# Smoothing of random interface barriers with depth

A silicide contact whose barrier varies from place to place imposes a random potential on the semiconductor surface. The goal is the variance of that potential at a depth $z$ inside the depletion layer. Under the premises below it is

$$\sigma^2(z)\simeq\frac{s_0^2A_c}{8\pi z^2},$$

where $s_0^2$ is the variance at the interface and $A_c$ is the correlation area. Each **Predict** paragraph asks for the next step. Cover the text below it, write down an answer, and then read on.

## Premises and conventions

The interface is the plane $z=0$, the semiconductor fills $z>0$, and $\mathbf r=(x,y)$ is the position in the plane. Potentials are in volts, and angle brackets denote an average over realisations of the interface.

1. **Depletion layer.** The region $0<z<W$ has uniform permittivity $\varepsilon$ and a fixed, uniform dopant charge density. It holds no mobile charge.
2. **Interface.** The metal fixes the potential at $z=0$ to a mean value plus a fluctuation $v(\mathbf r)$ with $\langle v\rangle=0$.
3. **Far edge.** The quasi-neutral bulk is represented by a flat plane $z=W$ on which the fluctuation vanishes.
4. **Statistics.** The correlation function depends on distance alone:
$$\langle v(\mathbf r')\,v(\mathbf r'+\mathbf r)\rangle=s_0^2\,g(r),\qquad g(0)=1.$$
5. **Short range.** The integrals of $|g|$ and $r^2|g|$ over the plane are finite, and the correlation area is positive:
$$A_c=\int g(r)\,d^2r>0.$$

A correlation length $b$ is defined by

$$b^2=\frac{1}{A_c}\int r^2|g(r)|\,d^2r .$$

The result will hold for $b\ll z\ll W$. No assumption is made that $v$ has a Gaussian distribution.

## Step 1: find the equation for the fluctuation

**Predict.** The dopants produce a curved mean potential. Does their charge appear in the equation for the fluctuation?

It does not. In every realisation the total potential $\Phi$ obeys Poisson's equation $\nabla^2\Phi=-\rho/\varepsilon$ with the same $\rho$. The average $\langle\Phi\rangle$ obeys the same equation, because averaging is linear. Subtracting the two equations gives, for $\varphi=\Phi-\langle\Phi\rangle$,

$$\nabla^2\varphi=0,\qquad \varphi(\mathbf r,0)=v(\mathbf r),\qquad \varphi(\mathbf r,W)=0 .$$

The permittivity has also dropped out. It can enter the final answer through $W$ alone.

## Step 2: follow one lateral wave into the depth

Take a square of side $L$ with periodic boundary conditions, and let $L\to\infty$ later. Expand the interface fluctuation as

$$v(\mathbf r)=\sum_{\mathbf k}v_{\mathbf k}e^{i\mathbf k\cdot\mathbf r},\qquad v_{\mathbf k}=\frac1{L^2}\int v(\mathbf r)e^{-i\mathbf k\cdot\mathbf r}d^2r .$$

**Predict.** Which waves reach farther into the semiconductor, the long ones or the short ones?

Insert $v_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}t_k(z)$ into Laplace's equation. The two lateral derivatives give $-k^2$, so

$$t_k''(z)=k^2t_k(z),\qquad t_k(0)=1,\qquad t_k(W)=0 .$$

For $k>0$ the solution is

$$t_k(z)=\frac{\sinh[k(W-z)]}{\sinh(kW)} .$$

For $k=0$ it is $t_0=1-z/W$. To compare $t_k$ with a plain exponential, write the hyperbolic sines as exponentials and subtract:

$$e^{-kz}-t_k(z)=\frac{e^{-kW}\sinh(kz)}{\sinh(kW)}\ge 0 . \tag{1}$$

Hence $0\le t_k\le e^{-kz}$. When $W\to\infty$ at fixed $z$ and $k>0$, the right side of (1) goes to zero and $t_k\to e^{-kz}$. Long waves, with small $k$, therefore reach farther.

## Step 3: add the waves as random quantities

**Predict.** The variance at depth $z$ contains products of the amplitudes of two waves. Which products survive the average?

Define the power spectrum

$$S(k)=s_0^2\int g(r)e^{-i\mathbf k\cdot\mathbf r}d^2r,\qquad S(0)=s_0^2A_c .$$

In the periodic square, $g$ stands for its periodic version, which tends to $g$ as $L\to\infty$. Put $\mathbf r=\mathbf r'+\boldsymbol\rho$ in the double integral for the averaged product:

$$\langle v_{\mathbf k}v_{\mathbf k'}^*\rangle=\frac{1}{L^4}\int s_0^2g(\rho)e^{-i\mathbf k\cdot\boldsymbol\rho}d^2\rho\int e^{-i(\mathbf k-\mathbf k')\cdot\mathbf r'}d^2r' .$$

The last integral is $L^2$ if $\mathbf k=\mathbf k'$ and zero otherwise. Therefore

$$\langle v_{\mathbf k}v_{\mathbf k'}^*\rangle=\frac{S(k)}{L^2}\,\delta_{\mathbf k\mathbf k'} .$$

Different waves are uncorrelated, and their variances add. Setting $\mathbf k=\mathbf k'$ also shows that $S(k)\ge0$. At depth $z$ each amplitude carries a factor $t_k$, so

$$\sigma^2(z)=\langle\varphi^2\rangle=\frac1{L^2}\sum_{\mathbf k}S(k)\,t_k^2(z) .$$

As $L\to\infty$, the single term $k=0$ vanishes as $1/L^2$. The allowed wave vectors have density $L^2/(2\pi)^2$, so the sum becomes an integral. With $d^2k=2\pi k\,dk$ after the angular integration,

$$\sigma^2(z)=\frac1{2\pi}\int_0^\infty k\,S(k)\,t_k^2(z)\,dk . \tag{2}$$

## Step 4: take the intermediate-depth limit

**Predict.** For $b\ll z\ll W$, which simple expressions replace $S(k)$ and $t_k$?

The bound $t_k^2\le e^{-2kz}$ suppresses waves with $k\gg1/z$. For the remaining waves $kb$ is small, which suggests $S(k)\to S(0)$. The far edge is distant compared with $z$, which suggests $t_k\to e^{-kz}$. Step 5 proves that both replacements are justified. They give

$$\sigma^2(z)\simeq\frac{S(0)}{2\pi}\int_0^\infty k\,e^{-2kz}\,dk .$$

Integration by parts yields

$$\int_0^\infty k\,e^{-2kz}dk=\frac1{2z}\int_0^\infty e^{-2kz}dk=\frac1{4z^2} .$$

With $S(0)=s_0^2A_c$ the result is

$$\boxed{\;\sigma^2(z)\simeq\frac{s_0^2A_c}{8\pi z^2},\qquad b\ll z\ll W\;} \tag{3}$$

The standard deviation is $\sigma(z)\simeq (s_0/z)\sqrt{A_c/(8\pi)}$, so within this range doubling the depth halves it. A single wave decays exponentially, but the random sum decays as a power. The reason is that the spectrum contains waves of arbitrarily small $k$, and at greater depth a smaller disc of wave vectors survives. Its radius scales as $1/z$ and its area as $1/z^2$.

## Step 5: bound the two replacements

**Predict.** One error should depend on $b/z$ and the other on $z/W$. Which power of each ratio do you expect?

**Error from the spectrum.** Because $g$ is isotropic, the imaginary part of its Fourier integral vanishes, and

$$S(0)-S(k)=s_0^2\int g(r)\,[1-\cos(\mathbf k\cdot\mathbf r)]\,d^2r .$$

Use $0\le1-\cos x\le x^2/2$. The angular average of $(\mathbf k\cdot\mathbf r)^2$ is $k^2r^2/2$, hence

$$|S(0)-S(k)|\le\frac{k^2}{4}s_0^2\int r^2|g|\,d^2r=\frac{k^2b^2}{4}S(0) .$$

Replacing $S(k)$ by $S(0)$ in (2), and using $t_k^2\le e^{-2kz}$, changes the variance by at most

$$\frac{S(0)b^2}{8\pi}\int_0^\infty k^3e^{-2kz}dk=\frac{S(0)b^2}{8\pi}\,\frac{3}{8z^4} .$$

Divided by the result (3), this is $3b^2/(8z^2)$.

**Error from the far edge.** Factor the difference of squares and apply $t_k\le e^{-kz}$ together with (1):

$$0\le e^{-2kz}-t_k^2\le2e^{-kz}(e^{-kz}-t_k)=\frac{e^{-kW}(1-e^{-2kz})}{\sinh(kW)} .$$

Now use $1-e^{-2kz}\le2kz$ and $\sinh(kW)\ge kW$. The right side is at most $(2z/W)e^{-kW}$. The corresponding change of the variance is at most

$$\frac{S(0)}{2\pi}\,\frac{2z}{W}\int_0^\infty k\,e^{-kW}dk=\frac{S(0)\,z}{\pi W^3} .$$

Divided by (3), this is $8z^3/W^3$. Adding the two contributions gives

$$\left|\frac{\sigma^2(z)}{s_0^2A_c/(8\pi z^2)}-1\right|\le\frac{3b^2}{8z^2}+\frac{8z^3}{W^3} . \tag{4}$$

Both terms vanish in the stated limit, so the replacements of Step 4 are justified. The near-side error is bounded by a second power and the far-side error by a third power.

## Step 6: check the factor in real space

Let $W\to\infty$ at fixed $z$, so that $t_k=e^{-kz}$. Insert the definition of $S$ into the variance and exchange the order of integration, which absolute convergence permits:

$$\sigma^2(z)=s_0^2\int g(r)\,w_z(r)\,d^2r,\qquad w_z(r)=\frac1{2\pi}\int_0^\infty kJ_0(kr)e^{-2kz}dk .$$

Here $J_0$ is the Bessel function produced by the angular integral. The Laplace transform

$$\int_0^\infty J_0(kr)e^{-ka}dk=(a^2+r^2)^{-1/2}$$

gives, after applying $-\partial/\partial a$ and setting $a=2z$,

$$w_z(r)=\frac{z}{\pi(r^2+4z^2)^{3/2}} .$$

**Predict.** What is this weight when $r$ is much smaller than $2z$?

It tends to $w_z(0)=1/(8\pi z^2)$. If the correlations have died out before $r$ becomes comparable with $2z$, the weight can be taken out of the integral. What remains is $\int g\,d^2r=A_c$, and (3) is recovered with the same factor.

The weight also shows what happens close to the interface. It is positive, and its integral over the plane is

$$2\pi\int_0^\infty\frac{z\,r\,dr}{\pi(r^2+4z^2)^{3/2}}=2z\cdot\frac1{2z}=1 .$$

The Cauchy–Schwarz inequality gives $|g|\le1$, so $\sigma^2(z)\le s_0^2$ at every depth. Formula (3) would exceed $s_0^2$ for $8\pi z^2<A_c$, so it cannot be continued to the interface.

Equation (3) can now be read as an averaging rule. Write it as $\sigma^2=s_0^2/M$ with

$$M=\frac{8\pi z^2}{A_c} .$$

This is the variance of the mean of $M$ independent quantities, each of variance $s_0^2$. A point at depth $z$ thus has the variance of an average over an effective interface area $8\pi z^2$.

## Numerical illustration: nanocrystalline NiSi on lightly doped Si

Consider a model contact of nanocrystalline NiSi on n-type Si at 300 K. The interface fluctuation, attributed to the grains, has an assumed standard deviation $s_0$ of 0.08 V and an assumed correlation function

$$g(r)=e^{-r^2/(2\ell^2)}$$

with an assumed length $\ell$ of 5 nm. Integration over the plane gives

$$A_c=2\pi\ell^2,\qquad b^2=2\ell^2,$$

so the correlation area is 157 nm².

**Depletion width.** The assumed donor density $N$ is 10¹⁵ cm⁻³, and the assumed mean band bending $\psi$ is 0.4 V. With full ionisation and zero mean field at $z=W$, the mean field has magnitude $qN(W-z)/\varepsilon$, where $q$ is the elementary charge. Integrating it from $0$ to $W$ gives $\psi=qNW^2/(2\varepsilon)$, or

$$W=\sqrt{\frac{2\varepsilon\psi}{qN}} .$$

The static dielectric constant of Si is 11.7 (compiled value, Ioffe Institute). The width is then 719 nm.

**Predict.** Choose a depth of 50 nm. Before using (3), check that this depth lies between the two limiting lengths.

The ratio $z/b$ is 7.07, and the ratio $W/z$ is 14.4. The bound (4) evaluates to 1.0 percent of the variance.

**Result.** For the Gaussian correlation function, (3) simplifies to

$$\sigma(z)\simeq s_0\sqrt{\frac{2\pi\ell^2}{8\pi z^2}}=\frac{s_0\ell}{2z} .$$

An electron has potential energy $-q\varphi$, so its standard deviation is $q\sigma$. It falls from 80 meV at the interface to 4 meV at the chosen depth. The effective number of independent patches $M$ is 400.

Numerical integration of (2), with the full spectrum $S(k)=s_0^2A_ce^{-k^2\ell^2/2}$ and the finite width $W$, gives 3.98 meV. The two variances differ by 0.89 percent, which is within the bound (4). These energies are results of the model contact, since they rest on its assumed parameters.

Step 4 is illustrated by plotting $q\sigma$ against depth for this contact, with $s_0$ = 0.08 V, $\ell$ = 5 nm and $W$ = 719 nm held fixed. The full integral (2) follows the power law (3) at intermediate depths. It falls below the power law near the interface, where it stays under $qs_0$, and again as the depth becomes comparable with $W$.

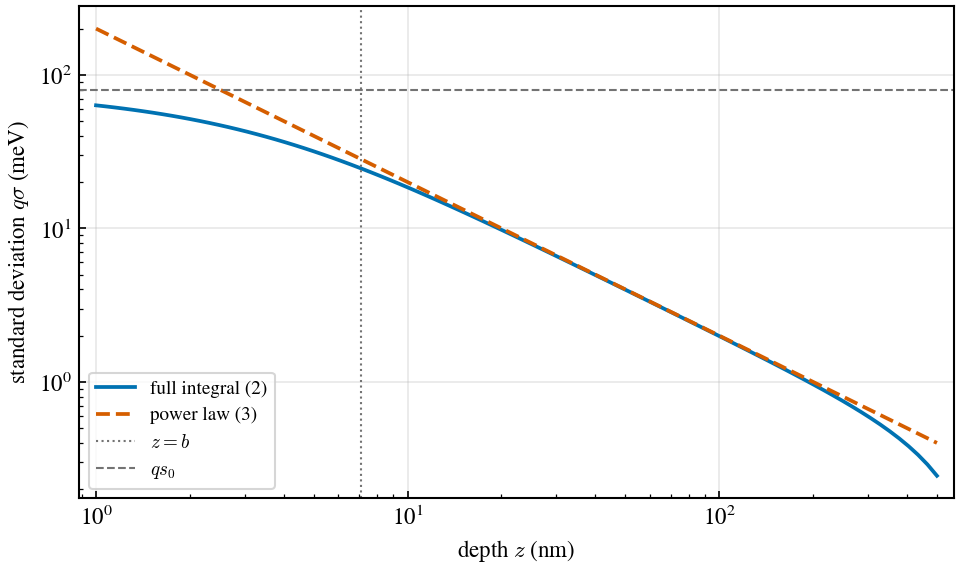

